\paragraph{Premises and signs.}
Let $\mathcal H^*$ be a fixed-point Hamiltonian in $d$ dimensions, in units of $k_BT$, invariant under translations, rotations and changes of scale. Its scalar scaling operators $O_i$ have dimensions $x_i$. The perturbed weight is $e^{-\mathcal H}$, with
\begin{equation}
\mathcal H=\mathcal H^*+V,\qquad V=\sum_i g_i\,a^{x_i-d}\int \mathrm d^dr\,O_i(\mathbf r).
\label{eq:H}
\end{equation}
The powers of the short length $a$ make the $g_i$ dimensionless. The couplings are small, and their flow is sought to second order. In a finite volume the partition function is defined by
\begin{equation}
\frac{Z}{Z^*}=\sum_{p=0}^{\infty}\frac{(-1)^p}{p!}\,\langle V^p\rangle_* ,
\label{eq:Z}
\end{equation}
with a hard core: any two integration points in $V^p$ are at least $a$ apart. A renormalisation step replaces $a$ by $a(1+\mathrm dl)$ and adjusts the $g_i$ so that $Z$ is unchanged.

\paragraph{What the operator product supplies.}
When all other operators are far away compared with $r$, the operator product expansion is taken to hold inside averages:
\begin{equation}
O_i(\mathbf R+\tfrac12\mathbf r)\,O_j(\mathbf R-\tfrac12\mathbf r)
=\sum_k c_{kij}\,r^{x_k-x_i-x_j}\,O_k(\mathbf R)+\dots
\label{eq:ope}
\end{equation}
Scale invariance fixes the powers of $r$. The first index labels the operator produced, and $c_{kij}=c_{kji}$. The dots are tensor terms whose average over the direction of $\mathbf r$ vanishes. Total derivatives integrate to boundary terms and are dropped. The identity operator adds a constant to $\mathcal H$, which is absorbed in the free energy.

\paragraph{Where the linear term comes from.}
The length $a$ enters twice, in the prefactors of \eqref{eq:H} and in the core. The product $g_ia^{x_i-d}$ stays fixed if $g_i$ grows by $(d-x_i)g_i\,\mathrm dl$.

\paragraph{Where the quadratic term comes from.}
Enlarging the core removes the pairs with $a<r<a(1+\mathrm dl)$. This shell has volume $S_da^d\,\mathrm dl$, where $S_d=2\pi^{d/2}/\Gamma(d/2)$ is the area of the unit sphere. By \eqref{eq:ope}, the part removed from $V^2/2$ is
\begin{equation}
\begin{split}
\delta I&=\frac12\sum_{ijk}g_ig_j\,a^{x_i+x_j-2d}\,c_{kij}\,a^{x_k-x_i-x_j}\,S_da^d\,\mathrm dl\int \mathrm d^dR\,O_k\\
&=\frac{S_d}{2}\,\mathrm dl\sum_{ijk}c_{kij}\,g_ig_j\,a^{x_k-d}\int \mathrm d^dR\,O_k .
\end{split}
\label{eq:shell}
\end{equation}
The powers of $a$ have combined into those of \eqref{eq:H}, so $\delta I$ has the form of a change of couplings.

\paragraph{Why one pair accounts for the whole series.}
In the term of order $p$ in \eqref{eq:Z}, the pair in the shell can be chosen in $p(p-1)/2$ ways, and
\begin{equation}
\frac{(-1)^p}{p!}\,\frac{p(p-1)}{2}=\frac12\,\frac{(-1)^{p-2}}{(p-2)!}.
\end{equation}
The removed part is therefore the term of order $p-2$ with one insertion of $\delta I$. Two pairs in shells cost $(\mathrm dl)^2$. A third operator within a distance of order $a$ from the pair brings a third coupling and contributes at order $g^3$. Summed over $p$, the removed part is restored by multiplying the weight by $1+\delta I$, that is, by $V\to V-\delta I$. This fixes the sign. Adding the linear term,
\begin{equation}
\frac{\mathrm dg_k}{\mathrm dl}=(d-x_k)\,g_k-\frac{S_d}{2}\sum_{ij}c_{kij}\,g_ig_j+O(g^3).
\label{eq:rg}
\end{equation}

\paragraph{Keeping track of the factors of two.}
Multiply \eqref{eq:rg} by $S_d/2$ and, from here on, write $g_k$ for $S_dg_k/2$. The quadratic term becomes $-\sum_{ij}c_{kij}g_ig_j$. The sum runs over ordered pairs, so a product of two different couplings occurs twice. Linearising about a fixed point $g^*$ gives the matrix
\begin{equation}
M_{kj}=(d-x_k)\,\delta_{kj}-2\sum_i c_{kij}\,g_i^* .
\label{eq:M}
\end{equation}
An eigenvalue $y$ of $M$ belongs to an operator of dimension $X=d-y$ at that fixed point, by the same relation that links $d-x_k$ to $x_k$ at $g=0$.

\paragraph{The Gaussian coefficients count contractions.}
Take an $n$-component field in $d=4-\epsilon$ with small $\epsilon>0$, and
\begin{equation}
\mathcal H^*=\frac{1}{2(d-2)S_d}\int \mathrm d^dr\,(\nabla\phi)^2,\qquad
\langle\phi_\alpha(\mathbf r)\phi_\beta(0)\rangle_*=\frac{\delta_{\alpha\beta}}{r^{d-2}} .
\end{equation}
The normalisation follows from $-\nabla^2r^{2-d}=(d-2)S_d\,\delta^d(\mathbf r)$. All polynomials in $\phi$ are normal ordered, meaning that contractions within one operator are omitted. A homogeneous polynomial of degree $m$ then has dimension $m(d-2)/2$. By Wick's theorem, the terms without gradients in the product of two polynomials are
\begin{equation}
P\times Q=\sum_{s\ge0}\frac{r^{-s(d-2)}}{s!}\,
(\partial_{\alpha_1}\!\cdots\partial_{\alpha_s}P)\,
(\partial_{\alpha_1}\!\cdots\partial_{\alpha_s}Q).
\label{eq:wick}
\end{equation}
Here $\partial_\alpha=\partial/\partial\phi_\alpha$, repeated indices are summed, and $1/s!$ removes the orderings of the $s$ contractions. Each contraction removes two fields, so the power of $r$ agrees with \eqref{eq:ope}.

\paragraph{One formula covers every double contraction.}
Let $O_t=\phi^2=\phi_\alpha\phi_\alpha$ and $O_u=(\phi^2)^2$, with couplings $t$ and $u$. Their values of $d-x$ are $2$ and $\epsilon$. The derivatives of $O_u$ are
\begin{equation}
\begin{gathered}
\partial_\alpha O_u=4\phi^2\phi_\alpha,\qquad
\partial_\alpha\partial_\beta O_u=4\phi^2\delta_{\alpha\beta}+8\phi_\alpha\phi_\beta,\\
\partial_\alpha\partial_\beta\partial_\gamma O_u
=8(\delta_{\alpha\beta}\phi_\gamma+\delta_{\alpha\gamma}\phi_\beta+\delta_{\beta\gamma}\phi_\alpha).
\end{gathered}
\end{equation}
For $P$ homogeneous of degree $m$, Euler's theorem gives $\phi_\alpha\phi_\beta\partial_\alpha\partial_\beta P=m(m-1)P$. With $\Delta=\partial_\alpha\partial_\alpha$, the $s=2$ term of $O_u\times P$ has the coefficient
\begin{equation}
DP\equiv\tfrac12(\partial_\alpha\partial_\beta O_u)(\partial_\alpha\partial_\beta P)
=2\phi^2\Delta P+4m(m-1)P .
\label{eq:D}
\end{equation}
Since $\Delta O_t=2n$ and $\Delta O_u=4(n+2)\phi^2$, this yields $c_{tut}=4(n+2)$ and $c_{uuu}=8(n+8)$. From \eqref{eq:wick}, $s=0$ gives $c_{utt}=1$, $s=1$ gives $c_{ttt}=4$ and $c_{uut}=8$, and $s=3$ gives $c_{tuu}=64(3n+6)/3!=32(n+2)$. The terms of the flow built from $t$ and $u$ are thus
\begin{equation}
\begin{aligned}
\frac{\mathrm dt}{\mathrm dl}&=2t-4t^2-8(n+2)\,ut-32(n+2)\,u^2,\\
\frac{\mathrm du}{\mathrm dl}&=\epsilon u-t^2-16\,ut-8(n+8)\,u^2 .
\end{aligned}
\label{eq:full}
\end{equation}

\paragraph{Why most terms drop out at order $\epsilon$.}
Seek a fixed point with $u^*$ of order $\epsilon$. The first equation gives $t^*=16(n+2)u^{*2}$ to leading order, which is $O(\epsilon^2)$. Any other coupling whose $d-x_k$ is nonzero at $d=4$ has a source of order $u^2$ or higher, and likewise settles at $O(\epsilon^2)$ or less. Such couplings re-enter $\mathrm du/\mathrm dl$ at order $\epsilon^3$, with the cubic terms omitted from \eqref{eq:rg}. The marginal operator $(\nabla\phi)^2$ is also generated at order $u^2$. It has the form of $\mathcal H^*$ and is removed by rescaling $\phi$, which shifts dimensions by $O(\epsilon^2)$.

Now measure $t$ from its critical value. The flow of $u$ on the critical surface and the linearised flow of $t$ are
\begin{equation}
\frac{\mathrm du}{\mathrm dl}=\epsilon u-8(n+8)u^2,\qquad
\frac{\mathrm dt}{\mathrm dl}=2t-8(n+2)\,ut ,
\label{eq:reduced}
\end{equation}
so that
\begin{equation}
u^*=\frac{\epsilon}{8(n+8)}+O(\epsilon^2).
\end{equation}
The slope of the first flow at $u^*$ is $-\epsilon$, so a small positive $u$ approaches $u^*$.

\paragraph{Why operator mixing reduces to $D$.}
The off-diagonal entries of \eqref{eq:M} are $O(\epsilon)$. Between operators whose dimensions differ at $d=4$, they shift the eigenvalues at second order, by $O(\epsilon^2)$. Among operators of equal dimension, $O_u\times P$ contains $DP$ and terms with fewer fields and some gradients. To lead back from such a term to a polynomial without gradients, the product with $O_u$ must gain fields, which requires $s\le1$. It must also lose every gradient, which requires $s=1$ with all gradients on the contracted field. In a scalar these form a Laplacian, and $\nabla^2r^{2-d}=0$ for $r>0$. The block is therefore triangular, and a polynomial with $DP=c_PP$ has the dimension
\begin{equation}
X_P=\frac{m(d-2)}{2}+2c_Pu^*
=m\Bigl(1-\frac\epsilon2\Bigr)+\frac{c_P\,\epsilon}{4(n+8)}+O(\epsilon^2).
\label{eq:X}
\end{equation}
For the field itself $c_P=0$, so $X_\phi=1-\epsilon/2$ to this order. For $O_t$, the eigenvalue is $y_t=d-X_t=2-(n+2)\epsilon/(n+8)$.

\paragraph{The one-component case.}
For $n=1$, \eqref{eq:reduced} reads $\mathrm du/\mathrm dl=\epsilon u-72u^2$ and $\mathrm dt/\mathrm dl=2t-24ut$, and \eqref{eq:D} gives $D\phi^m=6m(m-1)\phi^m$. To first order in $\epsilon$,
\begin{equation}
u^*=\frac{\epsilon}{72},\qquad y_t=2-\frac\epsilon3,\qquad
X_{\phi^m}=m\Bigl(1-\frac\epsilon2\Bigr)+\frac{m(m-1)}{6}\,\epsilon .
\end{equation}
The last term is the anomalous dimension of $\phi^m$.

\paragraph{Why a star polymer is an operator at $n=0$.}
Define the star as $f$ Gaussian chains of lengths $N_1,\dots,N_f$ that start at one fixed point, with the same contact repulsion between any two segments. Expand its partition function $\mathcal Z_f$ in the repulsion. In suitable length units, a stretch of length $N$ between contacts has the Fourier transform $e^{-q^2N}$. Its Laplace transform $1/(q^2+\tau_A)$ is the propagator of a field with mass term $\tau_A$, where $A$ labels the arm.

Split $\phi$ into $f$ blocks $\phi^{(A)}$ of $n_0$ components, so that $n=fn_0$. Give each block its own mass operator $T_A=\phi^{(A)}\cdot\phi^{(A)}$, let $O_u$ represent the repulsion, and consider
\begin{equation}
G=\int\prod_{A=1}^f \mathrm d^dr_A\,
\Bigl\langle\Psi(0)\prod_{A=1}^f\phi^{(A)}_1(\mathbf r_A)\Bigr\rangle,\qquad
\Psi=\prod_{A=1}^f\phi^{(A)}_1 .
\end{equation}
Each diagram has $f$ open lines leaving the origin and a factor $n_0$ for every closed index loop. It is a polynomial in $n_0$, and setting $n_0=0$ leaves the diagrams of the star. This is de Gennes' correspondence: up to a constant factor,
\begin{equation}
G=\int_0^\infty\prod_{A=1}^f \mathrm dN_A\,e^{-\tau_AN_A}\;\mathcal Z_f(N_1,\dots,N_f).
\label{eq:laplace}
\end{equation}

\paragraph{The centre and the arms.}
No component appears twice in $\Psi$, so $\Delta\Psi=0$ and \eqref{eq:D} gives $c_\Psi=4f(f-1)$. Also $DT_A=4n_0\phi^2+8T_A$, which equals $8T_A$ at $n_0=0$. All $f$ mass terms therefore share one eigenvalue $y_t$, and the arm lengths scale together. From \eqref{eq:X} at $n=0$, to first order,
\begin{equation}
X_\Psi=f\Bigl(1-\frac\epsilon2\Bigr)+\frac{f(f-1)}{8}\,\epsilon,\qquad
y_t=2-\frac\epsilon4,\qquad
\nu\equiv\frac1{y_t}=\frac12+\frac{\epsilon}{16}.
\label{eq:n0}
\end{equation}

\paragraph{From dimensions to the star exponent.}
Assume arms long enough for $u$ to have reached $u^*$. Put $t_A\propto\tau_A-\tau_c$, where $\tau_c$ is the critical value common to all arms. When lengths are rescaled by $b$, each operator in $G$ contributes $b^{-X}$ and each integration contributes $b^d$. The leading scaling part obeys
\begin{equation}
G(\{t_A\})=b^{fd-X_\Psi-fX_\phi}\,G(\{b^{y_t}t_A\}).
\end{equation}
In \eqref{eq:laplace}, the shift by $\tau_c$ takes a factor $\mu=e^{\tau_c}$ per segment out of $\mathcal Z_f$. If the remainder is homogeneous of degree $\gamma_f-1$ in the $N_A$, the $f$ integrations make $G$ homogeneous of degree $-(\gamma_f-1+f)$ in the $t_A$. Equating the two degrees gives, for equal arms of length $N$,
\begin{equation}
\mathcal Z_f\propto\mu^{fN}N^{\gamma_f-1},\qquad
\gamma_f-1=\nu\,(fd-X_\Psi-fX_\phi)-f .
\end{equation}
By \eqref{eq:n0} the bracket is $2f-f(f-1)\epsilon/8$. Its product with $\nu$ is $f+f\epsilon/8-f(f-1)\epsilon/16$ to first order, so
\begin{equation}
\gamma_f=1+\frac{f(3-f)}{16}\,\epsilon+O(\epsilon^2).
\label{eq:gamma}
\end{equation}
In particular $\gamma_1=\gamma_2=1+\epsilon/8$, as required because a two-arm star is a linear chain. The mean Boltzmann factor of the repulsion between different arms is $\mathcal Z_f/\mathcal Z_1^f$, from which $\mu$ cancels:
\begin{equation}
\frac{\mathcal Z_f}{\mathcal Z_1^f}\propto N^{-\theta_f},\qquad
\theta_f=f(\gamma_1-1)-(\gamma_f-1)=\frac{f(f-1)}{16}\,\epsilon+O(\epsilon^2).
\label{eq:theta}
\end{equation}
The free energy of joining the arms, $-k_BT\ln(\mathcal Z_f/\mathcal Z_1^f)$, thus grows as $\theta_fk_BT\ln N$.

\paragraph{A polystyrene star in numbers.}
Represent a polystyrene star with $f=4$ arms in a good solvent by this model, and evaluate the first-order formulas at $\epsilon=1$, that is, in three dimensions. The results are those of the truncated model. The fixed point is $u^*=0.0156$, and \eqref{eq:n0} gives $\nu=0.5625$ and $X_\Psi=3.50$. Equation \eqref{eq:gamma} gives $\gamma_1=1.125$ for a single arm and $\gamma_f=0.750$ for the star, and \eqref{eq:theta} gives $\theta_f=0.750$. Take assumed arm lengths of 500 and 5000 segments, both assumed to lie in the scaling regime. Passing from the shorter arms to the longer ones multiplies $\mathcal Z_f/\mathcal Z_1^f$ by 0.178 and raises the free energy of joining them by $1.73\,k_BT$ per star.

How does the free energy of joining the arms depend on their number? The plot shows the first-order exponents at $\epsilon=1$, with $f$ treated as continuous: $f(\gamma_1-1)$ for $f$ separate arms rises linearly, while $\gamma_f-1$ for the star is the same at $f=1$ and $f=2$, vanishes at $f=3$ and is negative beyond. Their difference $\theta_f$, the coefficient of $k_BT\ln N$ in that free energy, grows in this truncated model as the number of pairs of arms, $f(f-1)/2$, and is 0.750 for the polystyrene star.

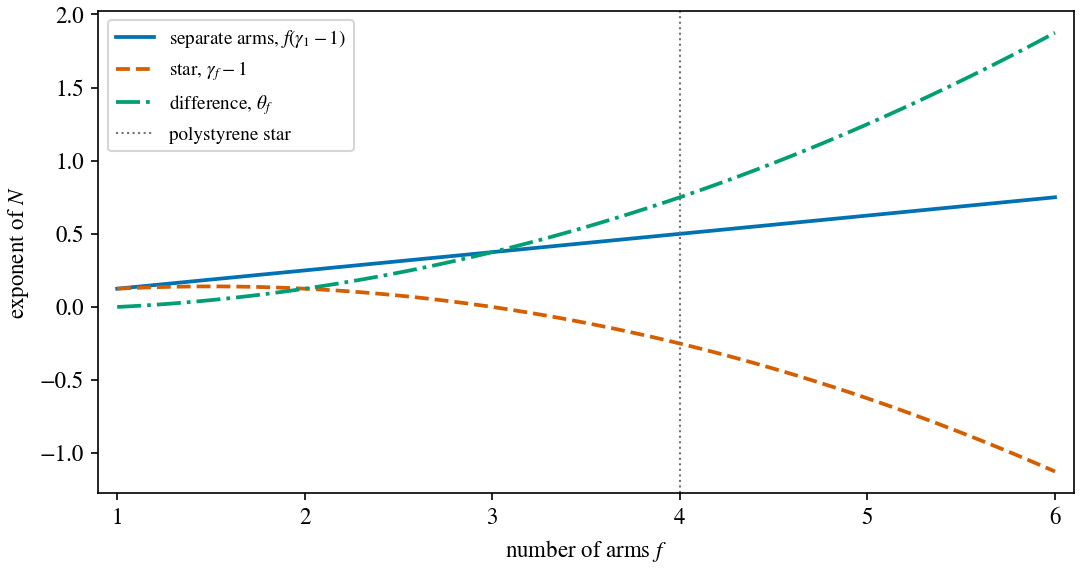

